# Breakdown voltage in a linear ramp from a power-law lifetime

A tunnel barrier held at a constant voltage breaks down after a random time, and a barrier under a rising voltage breaks down at a random voltage. A rule for adding up damage links the two distributions. With that rule and a power-law lifetime that holds down to the write voltage, the results of ramps at two rates can be converted into the number of write pulses after which a given fraction of memory cells has failed.

## Problem

Magnetic tunnel junctions with an MgO barrier of thickness $d$ = 1 nm are tested on the wafer. The voltage rises linearly from zero, $V(t)=rt$, at the rate $r$ = 1 V/s, and the voltage $V_\mathrm{bd}$ at which each junction breaks down is recorded. The junctions are a model system. Their lifetime parameters are assumed and their readings are made up, so the results belong to the model and are not properties of MgO.

### Premises and conventions

**Premise 1: voltage and samples.** $V$ is the magnitude of the voltage across the barrier itself, applied with one polarity. The mean field in the barrier is $E=V/d$. The junctions of one lot have the same area and thickness and are unstressed at $t=0$.

**Premise 2: lifetime at constant voltage.** The fraction of junctions that have failed by the time $t$ follows a Weibull distribution whose scale is a power of the voltage:

$$F(t)=1-\exp\left[-\left(\frac{t}{t_{63}}\right)^{\beta}\right],\qquad t_{63}(V)=C\,V^{-n}=t_0\left(\frac{V_0}{V}\right)^{n}. \tag{1}$$

Here $\beta>0$ is the Weibull slope and $n>0$ is the voltage exponent. At $t=t_{63}$ the failed fraction is $1-1/e$ = 63.2 %, which explains the subscript. The constant $C=t_0V_0^{\,n}$ has the unit $\mathrm{s\,V}^n$. For numerical work we use the lifetime $t_0$ at a reference voltage $V_0$, so that each power is taken of a pure number.

**Premise 3: cumulative damage.** Under a voltage $V(t)$ a junction collects the dimensionless damage

$$D(t)=\int_0^t\frac{dt'}{t_{63}\big(V(t')\big)}. \tag{2}$$

Damage does not heal. Each junction has its own threshold $D_\mathrm{bd}$, which is independent of the waveform, and it breaks down when $D$ reaches that threshold.

**Premise 4: fixed parameters.** The barrier temperature is constant. Within a lot, the same $C$, $n$ and $\beta$ apply at all voltages and durations in this problem.

### Data

| Group | Quantity | Value |
|---|---|---|
| Lot A, assumed | exponent $n$ | 40 |
| Lot A, assumed | slope $\beta$ | 1.5 |
| Lot A, assumed | lifetime $t_0$ at $V_0$ = 1.2 V | 10 s |
| Lot B, made-up reading | scale of $V_\mathrm{bd}$ at the rate $r$ | 1.350 V |
| Lot B, made-up reading | Weibull slope of $V_\mathrm{bd}$ at the rate $r$ | 50 |
| Lot B, made-up reading | scale of $V_\mathrm{bd}$ at the rate $r_2$ = 100 V/s | 1.530 V |
| Write pulse | amplitude $V_w$ | 0.8 V |
| Write pulse | duration $\tau$ of the flat top | 10 ns |
| Write pulse | duration $\tau_e$ of each linear edge | 1 ns |
| Specification | allowed failed fraction $p_w$ | 10⁻⁶ |

### Tasks

- **(a)** Derive the distribution of $V_\mathrm{bd}$ in a linear ramp.
- **(b)** For lot A, find its slope and scale, the field at the scale voltage, and the voltages at which the fractions 0.01, 0.5 and 0.99 have failed.
- **(c)** Convert a breakdown voltage into a lifetime at constant voltage. For lot A, find the final part of the ramp that supplies the fraction 0.9 of the damage.
- **(d)** Find $n$, $\beta$ and $t_0$ of lot B from its ramp readings.
- **(e)** Find the write endurance of both lots. For lot B, repeat the calculation with the scale at $r_2$ raised by 5 mV, and separately with the slope lowered to 45.

## Solution

### (a) Distribution of the breakdown voltage

We first find the distribution of the thresholds. At constant voltage, Eq. (2) gives $D=t/t_{63}$. The junctions that have failed by the time $t$ are those with $D_\mathrm{bd}\le t/t_{63}$, and Eq. (1) says how many they are. The fraction of junctions with a threshold at or below $D$ is therefore $1-\exp(-D^\beta)$.

By premise 3 the thresholds are the same for any waveform, and $D(t)$ does not decrease. For an arbitrary $V(t)$ the failed fraction is then

$$F(t)=1-\exp\left[-D(t)^{\beta}\right]. \tag{3}$$

In the ramp we change the variable of integration from time to voltage, with $dt'=dV'/r$:

$$D(V)=\int_0^{V}\frac{V'^{\,n}}{C}\,\frac{dV'}{r}=\frac{V^{n+1}}{(n+1)\,rC}. \tag{4}$$

The product $rC$ has the unit $(\mathrm{V/s})(\mathrm{s\,V}^n)=\mathrm{V}^{n+1}$, so $D$ is a pure number. Define $V_{63}$ as the voltage at which $D=1$. Then $D=(V/V_{63})^{n+1}$, and Eq. (3) gives the fraction of junctions with $V_\mathrm{bd}\le V$:

$$\boxed{F_r(V)=1-\exp\left[-\left(\frac{V}{V_{63}}\right)^{m}\right],\qquad m=\beta\,(n+1)} \tag{5}$$

$$\boxed{V_{63}=\big[(n+1)\,rC\big]^{1/(n+1)}=V_0\left[\frac{(n+1)\,r\,t_0}{V_0}\right]^{1/(n+1)}} \tag{6}$$

The breakdown voltage thus has a Weibull distribution with slope $m$ and scale $V_{63}$. In the factor $n+1$, the $n$ comes from the damage rate, and the 1 comes from the elapsed time, which is proportional to $V$.

Taking logarithms twice gives

$$\ln\left[-\ln(1-F_r)\right]=m\,\ln\frac{V}{V_{63}}.$$

A plot of the left side against the logarithm of the voltage is a straight line of slope $m$ that crosses zero at $V_{63}$. Setting $F_r=p$ and solving for the voltage gives the quantile

$$V_p=V_{63}\left[-\ln(1-p)\right]^{1/m}. \tag{7}$$

### (b) Numbers for lot A

The slope is $m$ = 1.5 × 41 = 61.5. The bracket in the second form of Eq. (6) is

$(n+1)\,r\,t_0/V_0$ = 41 × 1 V/s × 10 s / (1.2 V) = 341.7.

Its root of order $n+1$ is 1.153, so that

$V_{63}$ = 1.2 V × 1.153 = **1.383 V**.

The mean field at this voltage is $V_{63}/d$ = 1.38 V/nm. The ramp reaches it after $V_{63}/r$ = 1.38 s. Equation (7) gives the quantiles:

| Failed fraction $p$ | $V_p$ (V) | $V_p/d$ (V/nm) |
|---|---|---|
| 0.01 | 1.284 | 1.28 |
| 0.5 | 1.375 | 1.38 |
| 0.99 | 1.418 | 1.42 |

The last and first voltages of the table have the ratio 1.105. At constant voltage, Eq. (1) gives the quantiles $t_p=t_{63}[-\ln(1-p)]^{1/\beta}$, and the times for the same two fractions have the ratio 59.4. The voltage ratio is the root of order $n+1$ of the time ratio. The narrow spread of breakdown voltages and the wide spread of lifetimes describe the same set of thresholds.

### (c) From a breakdown voltage to a lifetime

A junction that breaks down at $V_\mathrm{bd}$ in the ramp has the threshold $D_\mathrm{bd}=D(V_\mathrm{bd})$, given by Eq. (4). At a constant voltage $V$ the same junction would last for $t_\mathrm{bd}=D_\mathrm{bd}\,t_{63}(V)$. The constant $C$ cancels in this product:

$$t_\mathrm{bd}(V)=\frac{V_\mathrm{bd}}{(n+1)\,r}\left(\frac{V_\mathrm{bd}}{V}\right)^{n}. \tag{8}$$

For $V=V_\mathrm{bd}$, Eq. (8) says that the whole ramp does as much damage as a hold at its final voltage for $1/(n+1)$ of the ramp duration. For a junction of lot A that fails at $V_{63}$, this equivalent time is

1.383 V / (41 × 1 V/s) = **33.7 ms**.

It equals $t_{63}(V_{63})$, as it must for a junction with $D_\mathrm{bd}=1$.

By Eq. (4), the last interval $\Delta V$ before breakdown supplies the fraction $f=1-(1-\Delta V/V_\mathrm{bd})^{n+1}$ of the damage. Solving for the interval gives

$$\Delta V=V_\mathrm{bd}\left[1-(1-f)^{1/(n+1)}\right]. \tag{9}$$

With $f$ = 0.9 and $V_\mathrm{bd}=V_{63}$ we find $\Delta V$ = **75.6 mV**. The ramp crosses this interval in 75.6 ms, which is 5.46 % of its duration.

### (d) Parameters of lot B

A ramp at one rate yields two numbers, $m$ and $V_{63}$, while Eq. (1) has three parameters. For any trial exponent $n'>0$, the choices $\beta'=m/(n'+1)$ and $C'=V_{63}^{\,n'+1}/[(n'+1)r]$ reproduce the same distribution in Eq. (5). Data at one rate therefore cannot separate $n$ from $\beta$.

A second rate supplies the missing condition. By Eqs. (5) and (6), a change of rate leaves $m$ unchanged and multiplies the scale by a factor that contains neither $C$ nor $\beta$:

$$\frac{V_{63}(r_2)}{V_{63}(r)}=\left(\frac{r_2}{r}\right)^{1/(n+1)},\qquad n+1=\frac{\ln(r_2/r)}{\ln\left[V_{63}(r_2)/V_{63}(r)\right]}. \tag{10}$$

For lot A the first form predicts a scale of 1.548 V at $r_2$. For lot B we use the second form. The rate ratio is (100 V/s)/(1 V/s), with the logarithm 4.605. The voltage ratio is (1.530 V)/(1.350 V), with the logarithm 0.1252. Hence

$n+1$ = 4.605 / 0.1252 = 36.79, so that $n$ = **35.8**,

$\beta=m/(n+1)$ = 50 / 36.79 = **1.36**.

A junction that fails at $V_{63}$ has the threshold 1, so its lifetime at constant voltage is $t_{63}$. Equation (8) with $V_\mathrm{bd}=V_{63}(r)$ and $V=V_0$ therefore gives $t_0$. Its first factor is 1.350 V / (36.79 × 1 V/s) = 0.0367 s, and its second factor is $(V_{63}/V_0)^n$ = 67.8. Thus

$t_0$ = 0.0367 s × 67.8 = **2.49 s** at $V_0$ = 1.2 V.

### (e) Write endurance

The rising edge of a write pulse is a linear ramp to $V_w$. By part (c) it does the damage of a hold at $V_w$ for $\tau_e/(n+1)$. The falling edge passes through the same voltages for the same times and adds the same amount. Between pulses the voltage is zero and no damage is added. One pulse therefore contributes

$$D_1=\frac{\tau_\mathrm{eff}}{t_{63}(V_w)},\qquad \tau_\mathrm{eff}=\tau+\frac{2\tau_e}{n+1}. \tag{11}$$

We define the endurance $N$ as the number of pulses after which the fraction $p_w$ has failed, and we treat $N$ as a continuous variable. Equation (3) with $D=ND_1$ gives

$$N=\frac{t_{63}(V_w)}{\tau_\mathrm{eff}}\left[-\ln(1-p_w)\right]^{1/\beta}. \tag{12}$$

The last factor is the threshold of the junction that fails at the quantile $p_w$. In the ramp this junction breaks down at the voltage $V_p$ given by Eq. (7) with $p=p_w$. Its lifetime at $V_w$ follows from Eq. (8), and division by $\tau_\mathrm{eff}$ expresses the endurance in ramp quantities:

$$N=\frac{V_p}{(n+1)\,r\,\tau_\mathrm{eff}}\left(\frac{V_p}{V_w}\right)^{n}. \tag{13}$$

The denominator has the unit (V/s) × s = V, so $N$ is a pure number. The steps for the two lots are:

| Quantity | Lot A | Lot B |
|---|---|---|
| $V_{63}$ at the rate $r$ (V) | 1.383 | 1.350 |
| $m$ | 61.5 | 50.0 |
| $V_p$ at $p=p_w$ (V) | 1.105 | 1.024 |
| $\tau_\mathrm{eff}$ (ns) | 10.05 | 10.05 |
| $V_p/[(n+1)r\tau_\mathrm{eff}]$ | 2.68 × 10⁶ | 2.77 × 10⁶ |
| $(V_p/V_w)^n$ | 4.10 × 10⁵ | 6900 |
| **Endurance $N$** | **1.10 × 10¹²** | **1.91 × 10¹⁰** |

As a check we evaluate Eq. (12) for lot A from its constant-voltage parameters. Equation (1) gives $t_{63}(V_w)$ = 1.11 × 10⁸ s, and the threshold at the quantile $p_w$ is 1.00 × 10⁻⁴. Then

$N$ = 1.11 × 10⁸ s × 1.00 × 10⁻⁴ / (1.005 × 10⁻⁸ s) = 1.10 × 10¹²,

in agreement with the table.

The scale voltage of lot B lies 2.4 % below that of lot A, and its endurance is lower by a factor of 58. Its smaller slope $m$ widens the gap to 7.3 % at the quantile $p_w$. The ratio $V_p/V_w$, which exceeds 1 in both lots, is then raised to a smaller exponent $n$.

The lines of the two lots at $r$ = 1 V/s draw apart toward small failed fractions in the Weibull plot of Eq. (5), which shows $\ln[-\ln(1-F_r)]$ against the voltage on a logarithmic axis. They cross zero close together, at 1.383 V for lot A and 1.350 V for lot B, but reach the level of $p_w$ = 10⁻⁶ at 1.105 V and 1.024 V. The faster ramp, $r_2$ = 100 V/s, moves the line of lot B to higher voltages without changing its slope, and this shift fixes $n$ through Eq. (10).

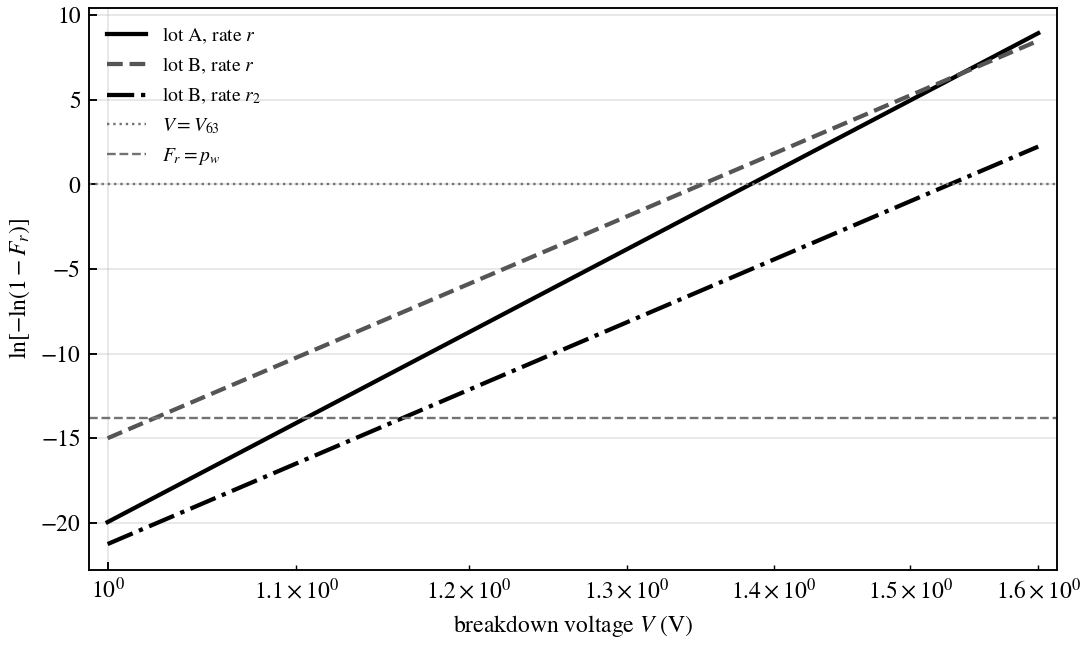

**Changed scale at the second rate.** Raising $V_{63}(r_2)$ of lot B by 5 mV leaves $V_p$ unchanged, because $V_p$ is fixed by the readings at the rate $r$. Equation (10) now gives $n$ = 34.9. Equation (13) gives $N$ = 1.55 × 10¹⁰, which is 0.81 times the earlier value.

**Changed slope.** Lowering the slope from $m$ = 50 to $m'$ = 45 leaves $n$ unchanged, because Eq. (10) does not contain $m$. Since $N\propto V_p^{\,n+1}$ at fixed $n$, Eq. (7) gives

$$\frac{N'}{N}=\left[-\ln(1-p_w)\right]^{(n+1)(1/m'-1/m)}. \tag{14}$$

This ratio is 0.32, and the endurance becomes $N'$ = 6.17 × 10⁹. Of the two changes, that of the slope lowers the endurance more.

Equations (5) and (6) hold under premises 1 to 4 for a ramp that starts from zero. The endurances rest on the same premises, applied with unchanged $C$, $n$ and $\beta$ at the voltage $V_w$, for pulses with a flat top of 10 ns, and down to the failed fraction 10⁻⁶.